\section*{Grain growth stress and elastic arrest in a plated copper film}

\subsection*{Problem}

A plated copper film is bonded to a rigid substrate. At room temperature its mean linear grain intercept grows from $L_0=50\,\mathrm{nm}$ to $L_1=1000\,\mathrm{nm}$. The film is free of stress at $L_0$. Tensile stress and extension are positive.

\textbf{Data.} The elastic constants of copper at room temperature are $C_{11}=168.3\,\mathrm{GPa}$, $C_{12}=121.2\,\mathrm{GPa}$ and $C_{44}=75.7\,\mathrm{GPa}$ (compiled values, Blaschke). The model assumes a grain boundary energy per area $\gamma=0.6\,\mathrm{J/m^2}$ and a boundary excess volume per area $u=0.05\,\mathrm{nm}$.

\textbf{Premises.}
\begin{itemize}
\item Every grain has its (111) plane parallel to the film surface.
\item Boundary planes are randomly oriented, and $\gamma$ and $u$ are the same for all of them and stay constant.
\item The shrinkage caused by lost boundaries is spread uniformly over the film. The in-plane dimensions are fixed, and the thickness is free to change.
\item The response is linear elastic with small strains, without plastic flow or diffusional relaxation. Densities refer to a constant film volume.
\item Surface and interface energies stay constant, and growth proceeds as long as it lowers the free energy.
\end{itemize}

\textbf{Questions.}
\begin{enumerate}
\item[(a)] Find the in-plane shrinkage strain that unconstrained growth would produce. (5 marks)
\item[(b)] Derive the biaxial modulus $B$ of the film and evaluate it. (5 marks)
\item[(c)] Calculate the stress at $L_1$. (2 marks)
\item[(d)] Derive the condition for elastic arrest and decide whether it is met. (5 marks)
\item[(e)] Find the excess volume that would arrest growth at $L_1$, with the other data unchanged. (3 marks)
\end{enumerate}

\subsection*{Solution}

\textbf{(a) Shrinkage strain.} Let $S$ be the boundary area per volume. A test line whose direction makes an angle $\theta$ with a boundary normal meets that boundary in proportion to $|\cos\theta|$. For random orientations,
\begin{equation}
\langle|\cos\theta|\rangle=\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac12 .
\end{equation}
The number of crossings per length is therefore $S/2$. It equals $1/L$ by the definition of the mean intercept, so
\begin{equation}
S=\frac{2}{L}.
\end{equation}
Growth from $L_0$ to $L$ removes the area $2(1/L_0-1/L)$ per volume. Each removed boundary takes away a layer of thickness $u$ along its normal. The contraction along a fixed axis carries the factor $\langle\cos^2\theta\rangle=1/3$. The magnitude of the linear shrinkage is
\begin{equation}
\delta=\frac{2u}{3}\left(\frac1{L_0}-\frac1L\right).
\label{eq:shrink}
\end{equation}
For $L=L_1$,
\begin{equation}
\frac1{L_0}-\frac1{L_1}=0.0190\,\mathrm{nm^{-1}},
\end{equation}
\begin{equation}
\delta=\frac{2\,(0.05\,\mathrm{nm})}{3}\,(0.0190\,\mathrm{nm^{-1}})=0.0633\,\% .
\end{equation}

\textbf{(b) Biaxial modulus.} Let the elastic strain be $e$ in every in-plane direction and $e+d$ along the film normal $\mathbf n=(1,1,1)/\sqrt3$. In the cubic crystal axes each diagonal component of the strain tensor is $e+d/3$, and each off-diagonal component is $d/3$. With $K=C_{11}+2C_{12}$, the diagonal and off-diagonal stresses are
\begin{equation}
a=K\left(e+\frac d3\right),\qquad \tau=\frac{2C_{44}d}{3}.
\end{equation}
A tensor of this form has the principal stress $a+2\tau$ along $\mathbf n$ and $a-\tau$ in the plane. The free surface requires $a+2\tau=0$, which gives
\begin{equation}
d=-\frac{3Ke}{K+4C_{44}}.
\end{equation}
The in-plane stress is then $\sigma=a-\tau=-3\tau=-2C_{44}d$, or
\begin{equation}
\sigma=Be,\qquad B=\frac{6C_{44}K}{K+4C_{44}} .
\end{equation}
The numbers are
\begin{equation}
K=410.7\,\mathrm{GPa},\qquad B=261\,\mathrm{GPa}.
\end{equation}

\textbf{(c) Stress.} The total in-plane strain is the sum of the elastic strain $e$ and the shrinkage strain $-\delta$. The substrate holds this sum at zero, so $e=\delta$ and
\begin{equation}
\sigma=\frac{2Bu}{3}\left(\frac1{L_0}-\frac1L\right).
\label{eq:stress}
\end{equation}
At $L_1$,
\begin{equation}
\sigma=(261\,\mathrm{GPa})(0.0633\,\%)=166\,\mathrm{MPa}.
\end{equation}
The positive sign means tension.

\textbf{(d) Elastic arrest.} The two in-plane directions each store $\sigma e/2$ per volume, and the stress-free normal direction stores nothing. The elastic energy density is therefore $Be^2$. With $s=1/L$ and $s_0=1/L_0$, the free energy per volume that depends on grain size is
\begin{equation}
F(s)=2\gamma s+\frac{4Bu^2}{9}(s_0-s)^2 .
\end{equation}
Its derivative is
\begin{equation}
\frac{dF}{ds}=2\gamma-\frac{8Bu^2}{9}(s_0-s).
\label{eq:force}
\end{equation}
Growth lowers $s$, so it proceeds while $dF/ds>0$. This holds at the start, where $dF/ds=2\gamma$. The second derivative $8Bu^2/9$ is positive, so the zero of Eq.~(\ref{eq:force}) is a minimum of $F$, and growth stops there:
\begin{equation}
\frac1L=\frac1{L_0}-s_c,\qquad s_c=\frac{9\gamma}{4Bu^2}.
\label{eq:arrest}
\end{equation}
A finite intercept requires $1/L>0$. The condition for arrest is thus
\begin{equation}
\frac1{L_0}>\frac{9\gamma}{4Bu^2}
\qquad\mbox{or}\qquad
L_0<\frac{4Bu^2}{9\gamma}.
\end{equation}
If it is not met, $dF/ds$ stays positive for all $0<s<s_0$, and strain energy stops growth at no finite intercept.

For the film,
\begin{equation}
s_c=\frac{9\,(0.6\,\mathrm{J/m^2})}{4\,(261\,\mathrm{GPa})(0.05\,\mathrm{nm})^2}=2.07\,\mathrm{nm^{-1}},
\end{equation}
whereas $1/L_0=0.0200\,\mathrm{nm^{-1}}$. Arrest would need an initial intercept below $1/s_c=0.484\,\mathrm{nm}$. The given $L_0$ is larger, so the condition is not met and the model film reaches $L_1$.

The energy balance agrees. Between $L_0$ and $L_1$ the boundaries release
\begin{equation}
2\gamma\left(\frac1{L_0}-\frac1{L_1}\right)=22.8\,\mathrm{J/cm^3},
\end{equation}
while the film stores $B\delta^2=0.105\,\mathrm{J/cm^3}$. By Eq.~(\ref{eq:force}), the elastic term at $L_1$ cancels the fraction $(1/L_0-1/L_1)/s_c=0.92\,\%$ of the boundary term $2\gamma$.

\textbf{(e) Excess volume for arrest at $L_1$.} Setting $L=L_1$ in Eq.~(\ref{eq:arrest}) and solving for $u$ gives
\begin{equation}
u_1=\frac32\sqrt{\frac{\gamma}{B\,(1/L_0-1/L_1)}} .
\end{equation}
With the data,
\begin{equation}
u_1=\frac32\sqrt{\frac{0.6\,\mathrm{J/m^2}}{(261\,\mathrm{GPa})(0.0190\,\mathrm{nm^{-1}})}}=0.521\,\mathrm{nm}.
\end{equation}
This is 10.4 times the assumed $u$. Since $s_c$ falls as $u$ rises, a still larger excess volume would arrest growth before $L_1$.

The intercept $L$ at which growth stops, from Eq.~(\ref{eq:arrest}), is plotted against the excess volume $u$ for fixed $L_0=50\,\mathrm{nm}$, $\gamma=0.6\,\mathrm{J/m^2}$ and $B=261\,\mathrm{GPa}$. It falls steeply at first, passes $L_1$ at $u_1$, and then levels off while staying above $L_0$. The assumed $u=0.05\,\mathrm{nm}$ lies far below the plotted range, where there is no elastic arrest.

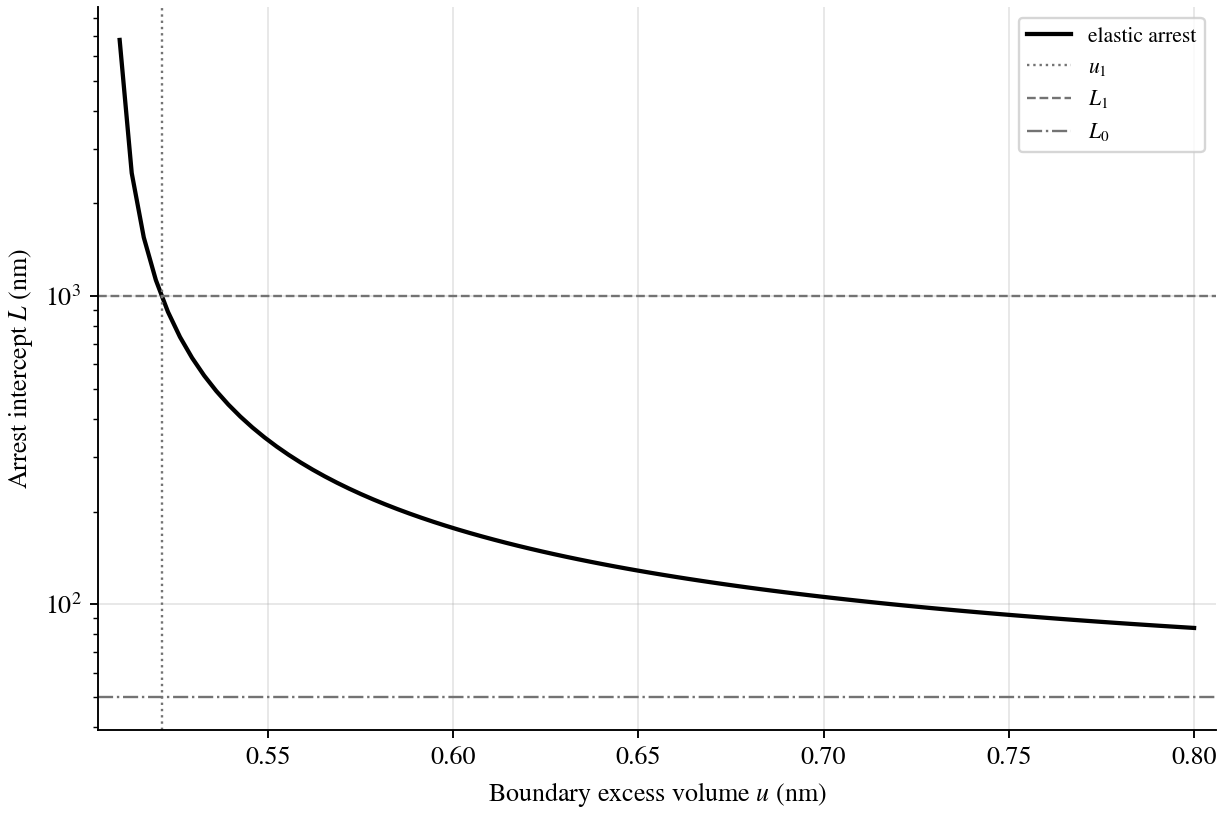

\subsection*{Answers}

\begin{itemize}
\item[(a)] $\delta=0.0633\,\%$
\item[(b)] $B=261\,\mathrm{GPa}$
\item[(c)] $\sigma=166\,\mathrm{MPa}$, tensile
\item[(d)] No elastic arrest, because $L_0$ exceeds $0.484\,\mathrm{nm}$
\item[(e)] $u_1=0.521\,\mathrm{nm}$
\end{itemize}

The values in (a), (c), (d) and (e) belong to the model, since they rest on the assumed $u$, the assumed $\gamma$, or both.